# Abrikosov pseudofermions: the spin algebra and its projection

## The representation

**"Write the spin with fermions."** Take two fermion modes with $\{f_\alpha,f_\beta^\dagger\}=\delta_{\alpha\beta}$ and $\{f_\alpha,f_\beta\}=0$. Greek indices run over $\uparrow,\downarrow$, and repeated indices are summed. With the Pauli matrices $\sigma^a$, and with spin measured in units of $\hbar$, define

$$S^a=\tfrac12 f_\alpha^\dagger\sigma^a_{\alpha\beta}f_\beta,\qquad Q=f_\alpha^\dagger f_\alpha=n_\uparrow+n_\downarrow. \tag{1}$$

The Fock space has four states: the empty state $|0\rangle$ with $Q=0$, two states $f_\alpha^\dagger|0\rangle$ with $Q=1$, and the doubly occupied state with $Q=2$. A spin 1/2 has two states, so the representation contains two too many.

**"The operators obey the SU(2) algebra."** One anticommutation gives

$$f_\alpha^\dagger f_\beta f_\gamma^\dagger f_\delta=\delta_{\beta\gamma}f_\alpha^\dagger f_\delta-f_\alpha^\dagger f_\gamma^\dagger f_\beta f_\delta .$$

Exchanging the pairs $(\alpha\beta)$ and $(\gamma\delta)$ changes the sign of the quartic term twice, so this term cancels in a commutator. For any two $2\times2$ matrices $M$ and $N$ it follows that

$$[f^\dagger Mf,\;f^\dagger Nf]=f^\dagger[M,N]f .$$

Insert first two Pauli matrices, with $[\sigma^a,\sigma^b]=2i\epsilon_{abc}\sigma^c$, and then the unit matrix and one Pauli matrix:

$$[S^a,S^b]=i\epsilon_{abc}S^c,\qquad [Q,S^a]=0. \tag{2}$$

The charge $Q$ generates the phase rotation $f_\alpha\to e^{i\theta}f_\alpha$, which leaves $\mathbf S$ unchanged. This is the U(1) gauge redundancy of the representation.

**"The spin is 1/2."** The commutators do not fix the length of the spin, so $\mathbf S^2$ has to be computed. The completeness relation of the Pauli matrices, $\sigma^a_{\alpha\beta}\sigma^a_{\gamma\delta}=2\delta_{\alpha\delta}\delta_{\beta\gamma}-\delta_{\alpha\beta}\delta_{\gamma\delta}$, gives

$$\mathbf S^2=\tfrac14\left(2f_\alpha^\dagger f_\beta f_\beta^\dagger f_\alpha-Q^2\right).$$

The inner pair is $f_\beta f_\beta^\dagger=2-Q$. Since $f_\alpha$ removes one particle, $Qf_\alpha=f_\alpha(Q-1)$, and therefore $f_\alpha^\dagger(2-Q)f_\alpha=Q(3-Q)$. Hence

$$\mathbf S^2=\tfrac14\left[2Q(3-Q)-Q^2\right]=\tfrac34\,Q(2-Q). \tag{3}$$

For $Q=1$ this is $3/4$, and the matrix elements $\langle0|f_\alpha S^af_\beta^\dagger|0\rangle=\tfrac12\sigma^a_{\alpha\beta}$ are those of a spin 1/2. This sector is called physical. For $Q=0$ and $Q=2$, equation (3) gives zero. The expectation value of $\mathbf S^2$ in a state $|\psi\rangle$ is the sum of the squared norms of the vectors $S^a|\psi\rangle$, so each component $S^a$ annihilates both unphysical states.

## The projection

**"The constraint is conserved."** Let the Hamiltonian $H$ and the observable $A$ be built from $\mathbf S$ and from operators of an environment, such as other spins or conduction orbitals. The environment operators commute with $\mathbf S$ and $Q$. Their state space is taken to be finite-dimensional, so that all traces are finite. The system is in equilibrium at a temperature $T>0$.

By (2), $H$ and $A$ commute with $Q$, and traces split into sectors $Q=q$:

$$Z_q=\mathrm{Tr}_q\,e^{-H/k_BT},\qquad A_q=\mathrm{Tr}_q\left(e^{-H/k_BT}A\right).$$

Each $Z_q$ is positive. The average in the original spin problem is $\langle A\rangle=A_1/Z_1$. Conservation of $Q$ prevents transitions between sectors, but a trace over the whole Fock space still includes all three.

**"Add $\lambda Q$."** Set $H_\lambda=H+\lambda Q$ with real $\lambda$, and write $\zeta=e^{-\lambda/k_BT}$. Because $[H,Q]=0$, the Boltzmann operator factorizes as $e^{-H/k_BT}\zeta^Q$. Averages over the whole Fock space are then

$$\langle A\rangle_\lambda=\frac{A_0+\zeta A_1+\zeta^2A_2}{\Xi},\qquad \langle Q\rangle_\lambda=\frac{\zeta Z_1+2\zeta^2Z_2}{\Xi}, \tag{4}$$

with $\Xi=Z_0+\zeta Z_1+\zeta^2Z_2$. Each sector is labelled by its own power of $\zeta$.

**"Send $\lambda$ to infinity."** This limit means $\zeta\to0$, and it puts all the weight on the empty sector. The physical sector is the term of first order in $\zeta$. If $A$ vanishes at $Q=0$, then $A_0=0$, and the two averages in (4) begin with $\zeta A_1/Z_0$ and $\zeta Z_1/Z_0$. Both tend to zero, and both carry the same unwanted factor $\zeta/Z_0$. Their quotient is

$$\frac{\langle A\rangle_\lambda}{\langle Q\rangle_\lambda}=\frac{A_1+\zeta A_2}{Z_1+2\zeta Z_2}.$$

Since $Z_1>0$, the limit at fixed $T$ exists:

$$\boxed{\;\langle A\rangle=\lim_{\lambda\to\infty}\frac{\langle A\rangle_\lambda}{\langle Q\rangle_\lambda}\;} \tag{5}$$

No expansion in a coupling was made, so (5) is exact for every $H$ that meets the premises.

**"The operator must vanish at $Q=0$."** Any product with at least one factor $S^a$ qualifies. The other factors conserve $Q$, so $S^a$ acts within the empty sector and gives zero. The same argument shows that such a product vanishes at $Q=2$.

An operator of the environment alone need not qualify. If $A_0\neq0$, the quotient contains a term that grows as $A_0/(\zeta Z_1)$ and diverges. In that case replace $A$ by $AQ$, which vanishes at $Q=0$ and equals $A$ at $Q=1$:

$$\frac{\langle AQ\rangle_\lambda}{\langle Q\rangle_\lambda}=\frac{A_1+2\zeta A_2}{Z_1+2\zeta Z_2}\;\longrightarrow\;\frac{A_1}{Z_1}.$$

**"Do the same on every site."** For $L$ spins, each with its own conserved $Q_j$, add $\lambda\sum_jQ_j$ and insert $\Pi=\prod_jQ_j$. This product removes every sector that has an empty site. The lowest surviving power is $\zeta^L$, and it belongs to the sector with all $Q_j=1$. Thus $\langle A\rangle=\lim_{\lambda\to\infty}\langle A\Pi\rangle_\lambda/\langle\Pi\rangle_\lambda$. For independent spins the traces factorize, and each spin can be projected separately.

**"At $\lambda=0$ the constraint holds on average."** In both unphysical sectors $\mathbf S=0$, so $H$ acts identically in them and $Z_0=Z_2$. Equation (4) with $\zeta=1$ then gives

$$\langle Q\rangle_{\lambda=0}=\frac{Z_1+2Z_0}{Z_1+2Z_0}=1 .$$

The probability of actually finding $Q=1$ is nevertheless less than one. For a product containing a spin factor, $A_0=A_2=0$, and

$$\langle A\rangle_{\lambda=0}=P_1\langle A\rangle,\qquad P_1=\frac{Z_1}{Z_1+2Z_0}<1. \tag{6}$$

The unprojected ensemble dilutes the physical average with states that carry no spin. Dividing by $\langle Q\rangle_{\lambda=0}=1$ does not remove this dilution.

## The Curie law

**"A free spin gives the Curie susceptibility."** Take a magnetic moment $-g\mu_B\mathbf S$ with isotropic $g>0$, in a field $B$ along $z$ and with no environment. Then $H=g\mu_BBS^z$. Define

$$x=\frac{g\mu_BB}{2k_BT},\qquad m=-g\mu_B\langle S^z\rangle,\qquad \chi=\left.\frac{\partial m}{\partial B}\right|_{B=0},$$

so that $m$ and $\chi$ refer to one spin. The up and down states have the weights $e^{-x}$ and $e^{x}$. Hence $Z_1=2\cosh x$ and $Z_0=Z_2=1$, and (4) becomes

$$m_\lambda=\frac{g\mu_B\,\zeta\sinh x}{1+2\zeta\cosh x+\zeta^2},\qquad \langle Q\rangle_\lambda=\frac{2\zeta(\cosh x+\zeta)}{1+2\zeta\cosh x+\zeta^2}.$$

Their quotient is

$$\frac{m_\lambda}{\langle Q\rangle_\lambda}=\frac{g\mu_B}{2}\,\frac{\sinh x}{\cosh x+\zeta}. \tag{7}$$

Let $\zeta\to0$, and differentiate at zero field using $\partial x/\partial B=g\mu_B/2k_BT$:

$$\boxed{\;m=\frac{g\mu_B}{2}\tanh x,\qquad \chi=\frac{(g\mu_B)^2}{4k_BT}\;} \tag{8}$$

**"Without projection one gets half."** Put $\zeta=1$ and use $\sinh x/(1+\cosh x)=\tanh(x/2)$:

$$m_{\lambda=0}=\frac{g\mu_B}{2}\tanh\frac x2,\qquad \chi_{\lambda=0}=\frac{(g\mu_B)^2}{8k_BT}=\frac{\chi}{2}. \tag{9}$$

At zero field the four Fock states are equally probable, and two of them carry no moment. At finite field, (6) gives

$$\frac{m_{\lambda=0}}{m}=P_1=\frac{\cosh x}{1+\cosh x}. \tag{10}$$

This ratio rises from $1/2$ towards $1$ as $|x|$ grows, because the lower Zeeman level falls below the two unphysical levels. No constant factor can therefore repair the unprojected magnetization curve.

**"The pseudofermions follow Fermi statistics."** For the free spin, $H_\lambda$ describes two independent fermion levels, with energies $\lambda+g\mu_BB/2$ for up and $\lambda-g\mu_BB/2$ for down. At zero field each has the occupation $n_F=\zeta/(1+\zeta)$, whose derivative with respect to the level energy is $-n_F(1-n_F)/k_BT$. Expanding $m_\lambda=\tfrac12g\mu_B\langle n_\downarrow-n_\uparrow\rangle_\lambda$ to first order in $B$ gives

$$\chi_\lambda=\frac{(g\mu_B)^2}{2k_BT}\,n_F(1-n_F).$$

Division by the zero-field value $\langle Q\rangle_\lambda=2n_F$ leaves $\chi\,(1-n_F)$. The missing half is thus the Pauli blocking factor $1-n_F$, which equals $1/2$ at $\lambda=0$ and tends to $1$ under projection.

**"Take $\lambda$ large enough."** By (7) and (8), the quotient at finite $\lambda$ falls short of $m$ by the fraction

$$\eta=\frac{\zeta}{\cosh x+\zeta}<e^{-\lambda/k_BT}. \tag{11}$$

For a tolerance $\eta_0$, the choice $\lambda\ge k_BT\ln(1/\eta_0)$ is therefore sufficient at every field.

## Numerical illustration

Consider a model gate oxide containing independent spin-1/2 defects, with an assumed $g$ factor of 2 and an assumed density $n_d$ of 10¹⁸ cm⁻³. Each defect is taken to keep its charge state. The sectors $Q=0$ and $Q=2$ belong to the representation and do not describe ionization of the defect. Each spin is taken to feel the applied field alone, so the dimensionless SI volume susceptibility is $\chi_V=\mu_0n_d\chi$.

The table follows from (8) to (10). The susceptibilities are zero-field values, while $x$, the moments and $P_1$ refer to a field of 2 T.

| $T$ (K) | $\chi_V$, projected | $\chi_V$, $\lambda=0$ | $x$ | $m/\mu_B$ | $m_{\lambda=0}/\mu_B$ | $P_1$ |
|---|---|---|---|---|---|---|
| 1 | 7.83 × 10⁻⁶ | 3.91 × 10⁻⁶ | 1.34 | 0.872 | 0.586 | 0.672 |
| 10 | 7.83 × 10⁻⁷ | 3.91 × 10⁻⁷ | 0.134 | 0.134 | 0.0671 | 0.502 |
| 300 | 2.61 × 10⁻⁸ | 1.30 × 10⁻⁸ | 0.00448 | 0.00448 | 0.00224 | 0.500 |

The unprojected susceptibility of the model is half the projected one at each temperature. Doubling the unprojected moment at 1 K, however, overshoots the physical moment by 34 percent. For a tolerance of 0.001, equation (11) shows that $\lambda$ = 0.595 meV suffices at 1 K, and that $\lambda$ = 179 meV suffices over the whole range from 1 to 300 K.

The unprojected moment $m_{\lambda=0}$ starts with half the slope of the physical moment $m$ but approaches the same saturation value, so doubling it repairs the weak-field limit and gives twice the correct moment at strong field. The curves show (8), (9) and twice (9) against $B$ for $g$ = 2 and $T$ = 1 K, and the vertical line marks the field of 2 T used in the table.

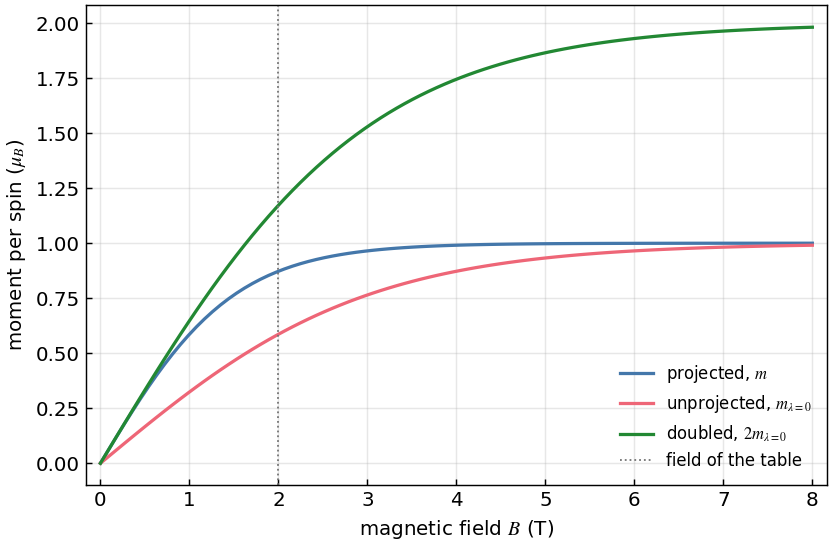

